\textbf{Student:} Two polished wafers face each other, and each carries a sinusoidal erosion wave. The surfaces attract, but they do not fit. When does closing the whole gap pay?

\textbf{Lecturer:} When the adhesion energy gained exceeds the elastic energy spent. The premises are these. Each wafer is a homogeneous, isotropic, linearly elastic half-space with Young's modulus $E_i$ and Poisson ratio $\nu_i$, where $i=1,2$. The waves run along $x$, nothing varies along $y$, and the strain along $y$ is zero. Surface slopes are small against one. The interface transmits normal traction, including tension once it is closed, but no shear. No external load acts. Closing unit area releases the adhesion energy $W$.

\textbf{Student:} You speak of one gap, but I have two wavy surfaces. Which amplitude counts?

\textbf{Lecturer:} That of the summed heights. Measure each height toward the opposite wafer, and let both waves have wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$. With amplitudes $a_1,a_2$ and relative phase $\varphi$, the sum $a_1\cos kx+a_2\cos(kx+\varphi)$ is again a sinusoid of wavenumber $k$, with amplitude
\begin{equation}
A=\sqrt{a_1^2+a_2^2+2a_1a_2\cos\varphi}.
\label{eq:combined}
\end{equation}
Its largest value is $a_1+a_2$, reached when crest meets crest. Put the origin of $x$ at a maximum of the sum. When the undeformed wafers just touch, the gap is
\begin{equation}
g(x)=A(1-\cos kx).
\label{eq:gap}
\end{equation}
So $A$ is half the peak-to-valley variation of the gap.

\textbf{Student:} Then the wafers must deform by $A\cos kx$. Why not call that a strain and multiply by a modulus?

\textbf{Lecturer:} Because a displacement becomes a strain only after division by a length, and the elastic field has to supply that length. Take one wafer, with $z\ge 0$ pointing into it from its mean surface. Let $u$ be the displacement along $x$ and $w$ the displacement along $z$. Stresses are positive in tension. I propose
\begin{align}
u&=-\frac{(1+\nu)p_0}{Ek}\,(1-2\nu-kz)\,e^{-kz}\sin kx,\nonumber\\
w&=\frac{(1+\nu)p_0}{Ek}\,(2-2\nu+kz)\,e^{-kz}\cos kx,
\label{eq:disp}
\end{align}
together with the stresses
\begin{align}
\sigma_{xx}&=-p_0(1-kz)e^{-kz}\cos kx,\nonumber\\
\sigma_{zz}&=-p_0(1+kz)e^{-kz}\cos kx,\nonumber\\
\sigma_{xz}&=-p_0\,kz\,e^{-kz}\sin kx.
\label{eq:stress}
\end{align}

\textbf{Student:} A proposal is not a derivation. Why should I accept it?

\textbf{Lecturer:} Because it satisfies every equation of the problem. First, Hooke's law in plane strain requires
\begin{align}
\frac{\partial u}{\partial x}&=\frac{1+\nu}{E}\left[(1-\nu)\sigma_{xx}-\nu\sigma_{zz}\right],\nonumber\\
\frac{\partial w}{\partial z}&=\frac{1+\nu}{E}\left[(1-\nu)\sigma_{zz}-\nu\sigma_{xx}\right],\nonumber\\
\frac{\partial u}{\partial z}+\frac{\partial w}{\partial x}&=\frac{2(1+\nu)}{E}\sigma_{xz}.
\label{eq:hooke}
\end{align}
In the first line both sides equal $-(1+\nu)(p_0/E)(1-2\nu-kz)e^{-kz}\cos kx$. In the second both equal $-(1+\nu)(p_0/E)(1-2\nu+kz)e^{-kz}\cos kx$. In the third both equal $-2(1+\nu)(p_0/E)\,kz\,e^{-kz}\sin kx$.

Second, equilibrium without body forces requires
\begin{equation}
\frac{\partial\sigma_{xx}}{\partial x}+\frac{\partial\sigma_{xz}}{\partial z}=0,
\qquad
\frac{\partial\sigma_{xz}}{\partial x}+\frac{\partial\sigma_{zz}}{\partial z}=0.
\label{eq:equilibrium}
\end{equation}
In the first equation the terms are $\pm p_0k(1-kz)e^{-kz}\sin kx$, and in the second they are $\mp p_0k^2z\,e^{-kz}\cos kx$. Each pair cancels.

Third, at $z=0$ the shear stress vanishes and the pressure is $-\sigma_{zz}=p_0\cos kx$. Deep in the wafer all stresses vanish. The field therefore solves the half-space problem for a sinusoidal surface pressure.

\textbf{Student:} And what does that buy us?

\textbf{Lecturer:} The surface compliance. Setting $z=0$ in the second line of \eqref{eq:disp} gives
\begin{equation}
w(x,0)=\frac{2(1-\nu^2)}{Ek}\,p_0\cos kx.
\label{eq:compliance}
\end{equation}
The missing length is $1/k$. A longer wave needs less pressure for the same displacement.

\textbf{Student:} There are two wafers, though. How do they share the work?

\textbf{Lecturer:} Action and reaction give both the same pressure. Each surface recedes into its own wafer by \eqref{eq:compliance} with its own constants, and the recessions add. Define
\begin{equation}
\frac{1}{E_c}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.
\label{eq:Ec}
\end{equation}
Then
\begin{equation}
w_1+w_2=\frac{2p_0}{kE_c}\cos kx.
\label{eq:sum}
\end{equation}
If the wafers also approach rigidly by $\delta$, the gap becomes $g+w_1+w_2-\delta$. Full contact means that it is zero for every $x$, so that
\begin{equation}
\delta=A,\qquad w_1+w_2=A\cos kx,\qquad p_0=\frac{kE_cA}{2}=\frac{\pi E_cA}{\lambda}.
\label{eq:closure}
\end{equation}

\textbf{Student:} The pressure $p_0\cos kx$ averages to zero. So nobody pushes, no work is done, and the energy is zero.

\textbf{Lecturer:} The average of the pressure is zero, but the work contains the average of pressure times displacement. Those two have the same sign everywhere: crests are pressed in, and troughs are pulled out. What vanishes is the work done through the rigid approach $\delta$, because that displacement is uniform.

\textbf{Student:} Then I multiply $p_0\cos kx$ by $A\cos kx$ and average. That gives $p_0A/2$.

\textbf{Lecturer:} You have used the final pressure for the entire motion. In a linear solid the traction grows in proportion to the displacement, so the stored energy is half the product of their final values. The side faces of one period contribute nothing, since their tractions are opposite and their displacements equal, and the deep face carries no traction. Per unit area of interface,
\begin{align}
U&=\frac{1}{\lambda}\int_0^\lambda \frac12\,(p_0\cos kx)(A\cos kx)\,dx\nonumber\\
&=\frac{p_0A}{4}=\frac{\pi E_cA^2}{4\lambda}.
\label{eq:energy}
\end{align}
One factor $1/2$ comes from the linear loading, the other from the average of $\cos^2kx$.

\textbf{Student:} Now compare that with $W$?

\textbf{Lecturer:} Yes. Take as zero the energy of the separated, unstrained wafers. With small slopes, the bonded area equals the projected area to first order in the slope, so the fully closed state has energy $U-W$ per unit area. It lies below the separated state when $U<W$:
\begin{equation}
\frac{\pi E_cA^2}{4\lambda}<W
\quad\Longleftrightarrow\quad
A<A_c=\sqrt{\frac{4\lambda W}{\pi E_c}}.
\label{eq:criterion}
\end{equation}
At equality the two states have equal energy. Since $A_c\propto\sqrt{\lambda}$, a wave four times as long may have twice the amplitude.

\textbf{Student:} So below $A_c$ the wafers will close completely?

\textbf{Lecturer:} That claims more than we derived. The inequality ranks two states, fully closed and fully separated. Partly closed states were not compared, and neither was the path between the states. What follows is that full contact has lower energy than separation.

\textbf{Student:} I have another objection. My erosion waves are 1 mm long and my wafers are 775 $\mu$m thick. The wafer is thinner than one wavelength, and you call it a half-space.

\textbf{Lecturer:} Then let the wafers have finite thickness and traction-free backs. By the theorem of minimum potential energy, the equilibrium field has the lowest strain energy among all fields that close the gap. Cut the two half-space fields off at the back faces. They still close the gap, so they are admissible. Their energy cannot exceed $U$, because the strain-energy density in the removed parts is nonnegative. Hence
\begin{equation}
U_{\mathrm{finite}}\le U=\frac{\pi E_cA^2}{4\lambda}.
\label{eq:bound}
\end{equation}
If $A<A_c$, then $U_{\mathrm{finite}}<W$ as well. For your wafers the criterion remains sufficient.

\textbf{Student:} Good. Put numbers in for silicon wafers with silicon carbonitride bonding surfaces.

\textbf{Lecturer:} We take a model pair of identical wafers. The carbonitride enters through an assumed adhesion energy $W=$ 0.1 J/m$^2$, and its film is assigned the elastic constants of the wafer. For silicon the compiled values (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa.

\textbf{Student:} Three constants describe a cubic crystal. Your derivation allows two.

\textbf{Lecturer:} So the model replaces the crystal by an isotropic solid with the Voigt orientation averages of bulk modulus $\kappa$ and shear modulus $\mu$:
\begin{align}
\kappa&=\frac{C_{11}}{3}+\frac{2}{3}\,C_{12}, & \mu&=\frac{C_{11}-C_{12}}{5}+\frac{3}{5}\,C_{44},\nonumber\\
E&=\frac{9\kappa\mu}{3\kappa+\mu}, & \nu&=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}.
\label{eq:voigt}
\end{align}
This gives $E=$ 166 GPa and $\nu=$ 0.218. For two identical wafers \eqref{eq:Ec} becomes $E_c=E/[2(1-\nu^2)]=$ 87.0 GPa. With $\lambda=$ 1 mm, \eqref{eq:criterion} yields
\begin{center}
$A_c=$ 38.3 nm.
\end{center}

\textbf{Student:} My profile shows 30 nm from peak to valley on each wafer. In the worst alignment the gap varies by 60 nm. That is above your limit, so the pair fails.

\textbf{Lecturer:} You compared a peak-to-valley value with an amplitude. Each wafer has amplitude 15 nm, and by \eqref{eq:combined} the worst alignment gives $A=$ 30 nm. This lies below $A_c$. The largest slope of the combined wave, $kA$, is 188 nm per mm, in keeping with the small-slope premise.

\textbf{Student:} And the energy balance itself?

\textbf{Lecturer:} From \eqref{eq:energy}, closure costs at most $U=$ 0.0615 J/m$^2$ for these finite wafers, against the assumed gain of 0.1 J/m$^2$. In this model, full contact is energetically favoured over separation for every relative phase of the two erosion waves.

The limiting amplitude $A_c$ is plotted against the wavelength $\lambda$ for three adhesion energies, with $E_c=$ 87.0 GPa held fixed; below each curve, full contact has lower energy than separation. The point marks your pair in the worst alignment, $A=$ 30 nm at $\lambda=$ 1 mm. It lies below the curve for the assumed $W=$ 0.1 J/m$^2$ but above the one for 0.05 J/m$^2$, where the criterion would no longer guarantee that full contact is favoured.

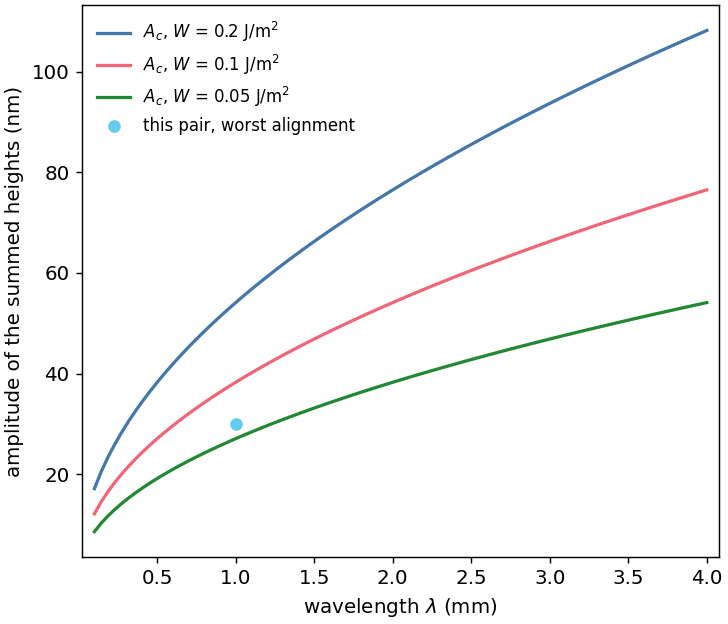

